# Getting the mixing energy and the surface relief from two Bi fractions in InSb

I'm working through a model of Bi in InSb at 350 °C. The data are made for this exercise and rounded as measurements would be:

- A bulk crystal annealed until it coexists with an InBi-rich phase holds a Bi fraction $x_b$ = 0.0020 on the anion sites.
- Films grown at the same temperature reach $x_s$ = 0.025 at the point where the InBi-rich phase becomes stable. They are then cooled with that fraction buried in them.

The independent standard errors are 0.0002 for $x_b$ and 0.001 for $x_s$. Both fractions also share a calibration factor with a relative standard error of 0.05, and the thermometer has an offset with a standard error of 5 K.

I want the regular-solution energy $W$ and the energy $S$ by which the surface relieves a Bi atom. My plan was to use $x_b=e^{-W/RT}$ and $x_s=e^{-(W-S)/RT}$. Is that good enough for these data? How do the errors carry through, and what buried fraction should I expect from growth at 320 °C?

---

## Answer

**In short:** $W$ = 32.3 ± 0.62 kJ/mol and $S$ = 11.7 ± 0.52 kJ/mol. Your formula for $x_b$ serves here, but your formula for $x_s$ shifts $S$ by more than twice its standard error. The equations behind both formulas can be inverted without the dilute approximation, so there is no need to accept that shift.

### The bulk equation

Take one mole of anion sites, with $x$ the fraction occupied by Bi. Energies are measured from unstrained InSb and InBi, both in the zinc-blende structure. This InBi is the model's second compound. The regular-solution free energy is

$$g(x)=Wx(1-x)+RT\,[x\ln x+(1-x)\ln(1-x)].$$

Its derivative is the exchange potential, the free energy needed to replace Sb by Bi:

$$g'(x)=W(1-2x)+RT\ln\frac{x}{1-x}.$$

The function $g$ is unchanged when $x$ becomes $1-x$. For $W>2RT$ it has two equally deep minima, so their common tangent is horizontal. The coexisting phases have fractions $x_b$ and $1-x_b$, and $g'(x_b)=0$. With $L(x)=\ln[(1-x)/x]$ this gives

$$W=\frac{RT\,L(x_b)}{1-2x_b}.$$

### The surface equation

Let a Bi atom in the surface layer have its energy lowered by $S$, and let the layer otherwise follow the same regular solution:

$$g_s(x)=g(x)-Sx.$$

The surface exchanges Bi and Sb with the vapour at an exchange potential $m$. Once a layer is buried, take its exchange to have stopped, so that it keeps the surface composition.

What is the largest $m$ you can use? At fixed $m$ the bulk minimises $g(x)-mx$. Comparing a dilute composition with its Bi-rich partner gives

$$[g(x)-mx]-[g(1-x)-m(1-x)]=m(1-2x).$$

For $m>0$ and $x<1/2$ the Bi-rich partner is lower. The InBi-rich phase therefore becomes stable at $m=0$, which is the point your film data describe. There $g_s'(x_s)=0$, or

$$S=(1-2x_s)W-RT\,L(x_s).$$

One more premise is needed. For $S>0$ the surface layer has a Bi-rich minimum below its dilute one, by the same comparison with $S$ in place of $m$. I assume that the layer stays in the dilute minimum and does not nucleate the other.

### Where your formulas come from

Rearranging the two equilibrium conditions gives

$$\ln x_b=-\frac{W}{RT}+\frac{2x_bW}{RT}+\ln(1-x_b),$$

$$\ln x_s=-\frac{W-S}{RT}+\frac{2x_sW}{RT}+\ln(1-x_s).$$

Drop the last two terms of each line and you have your exponentials. This requires $x\ll1$ and $2xW\ll RT$ for the fraction concerned. It is the second condition that matters here: $2xW/RT$ is 0.025 for the bulk crystal and 0.31 for the film.

### Putting in the data

With 0 °C at 273.15 K, the temperature is $T$ = 623.15 K, so $RT$ = 5.181 kJ/mol.

| Quantity | Full equations (kJ/mol) | Dilute formulas (kJ/mol) |
|---|---:|---:|
| $W$ | 32.3 | 32.2 |
| $S$ | 11.7 | 13.1 |
| $W-S$ | 20.6 | 19.1 |

The dilute formulas overestimate $S$ by 1.37 kJ/mol. 

The gap between the dilute and full results for $S$ widens as the film fraction $x_s$ grows, as the plot shows for $x_b$ = 0.0020 and 350 °C, both held fixed. At the measured $x_s$, marked by the vertical line, the gap is the overestimate just given.

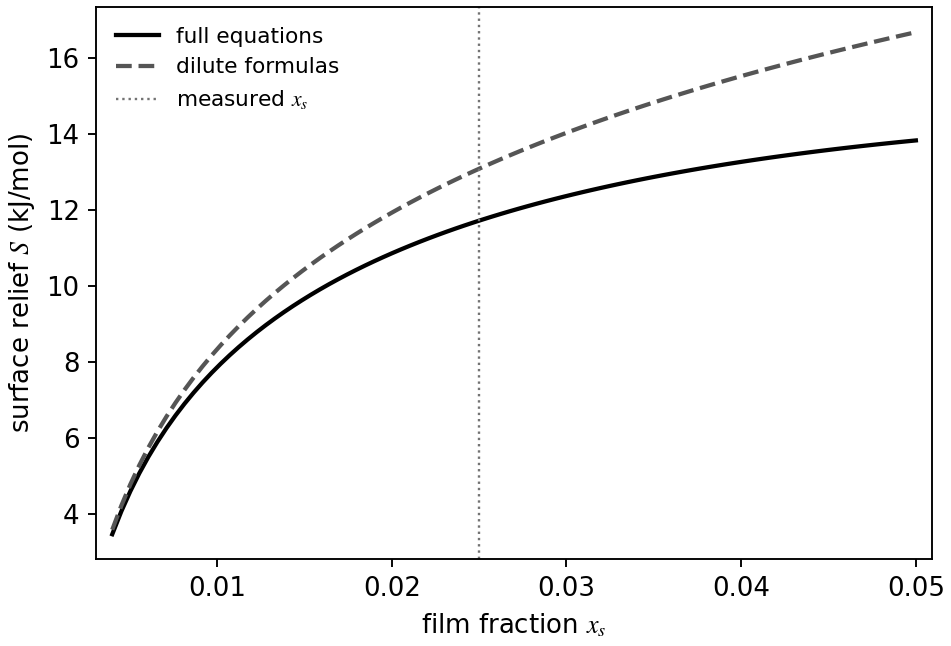

There is also a consistency check. The solution must be a minimum of $g_s$, so its curvature must be positive:

$$g_s''(x_s)=\frac{RT}{x_s(1-x_s)}-2W>0.$$

The data give 148 kJ/mol, so the condition holds. Since $-Sx$ is linear, $g$ has the same curvature. At 350 °C the buried film is supersaturated, yet small composition fluctuations raise its free energy.

### Carrying the errors through

For small errors, differentiate the two inversion formulas:

$$\frac{\partial W}{\partial x_b}=RT\left[\frac{2L(x_b)}{(1-2x_b)^2}-\frac{1}{x_b(1-x_b)(1-2x_b)}\right],$$

$$\frac{\partial S}{\partial x_b}=(1-2x_s)\frac{\partial W}{\partial x_b},\qquad
\frac{\partial S}{\partial x_s}=\frac{RT}{x_s(1-x_s)}-2W.$$

The last derivative is the curvature from the consistency check. At fixed fractions $W$ and $S$ are both proportional to $T$, so a temperature error $\delta T$ changes them by $W\,\delta T/T$ and $S\,\delta T/T$.

A calibration error $\varepsilon$ multiplies both fractions by $1+\varepsilon$. Its effect on either parameter is

$$\varepsilon\left(x_b\frac{\partial}{\partial x_b}+x_s\frac{\partial}{\partial x_s}\right).$$

Here are the shifts caused by raising each input by one standard error. Keep the signs until you have formed the combination you want.

| Source | Shift in $W$ (kJ/mol) | Shift in $S$ (kJ/mol) | Shift in $W-S$ (kJ/mol) |
|---|---:|---:|---:|
| $x_b$, independent | -0.508 | -0.483 | -0.025 |
| $x_s$, independent | 0 | 0.148 | -0.148 |
| common calibration | -0.254 | -0.057 | -0.198 |
| temperature | 0.259 | 0.094 | 0.165 |
| root sum of squares | 0.625 | 0.517 | 0.298 |

The four sources are taken as independent, so each column is added in quadrature.

Two things follow from the table.

**The difference is known better than either parameter.** An error in $x_b$ moves $W$ and $S$ together and nearly drops out of $W-S$. If you quoted $W$ and $S$ with separate error bars and combined those as independent, you would get 0.81 kJ/mol for the error of $W-S$. The correct value is 0.30 kJ/mol. Report the covariance too: summing the products of the $W$ and $S$ shifts gives 0.28 kJ²/mol².

**For $W$ and $S$ separately, the bulk fraction is the measurement to improve.** Its independent error is the largest entry in both the $W$ and $S$ columns. Halving it would reduce the standard errors to 0.44 kJ/mol for $W$ and 0.30 kJ/mol for $S$.

The calibration error affects $S$ less than $W$. In the dilute formulas $S=RT\ln(x_s/x_b)$, so a common factor cancels. The full equations leave the smaller shift shown in the table.

### The film grown at the other temperature

Your data come from one temperature, so they fix $W$ and $S$ at that temperature. To predict the other film, I assume that neither changes between the two. With $T'$ = 593.15 K, the new fraction $x'$ satisfies

$$W(1-2x')-S+RT'\ln\frac{x'}{1-x'}=0.$$

The root on the dilute branch is $x'$ = 0.0194. The cooler film therefore has a lower limit than the film at 350 °C.

For the error, differentiate this condition:

$$\delta x'=\frac{\delta S-(1-2x')\,\delta W-R\ln[x'/(1-x')]\,\delta T'}{RT'/[x'(1-x')]-2W}.$$

Insert the signed shifts from one row of the table at a time. For the first three sources $\delta T'=0$. For the thermometer I take the same offset at both temperatures, so $\delta T'=\delta T$. The condition for $x'$ then gives

$$\delta x'=\frac{[S-(1-2x')W]\,(1/T-1/T')}{RT'/[x'(1-x')]-2W}\,\delta T.$$

The two reciprocal temperatures partly cancel. The reason is visible before differentiating: $W/RT$ and $S/RT$ are fixed by the fractions alone, so the prediction depends on temperature through the ratio $T/T'$.

| Source | Shift in $x'$ |
|---|---:|
| $x_b$, independent | 0.00003 |
| $x_s$, independent | 0.00076 |
| common calibration | 0.00097 |
| common thermometer offset | 0.00004 |

Adding these in quadrature gives

$x'$ = 0.0194 ± 0.0012.

Treating the errors of $W$ and $S$ as independent, and leaving out $\delta T'$, would have given ± 0.0041. The data determine this prediction better than the two separate error bars suggest, because the poorly known part of $W$ is largely matched by the same part of $S$.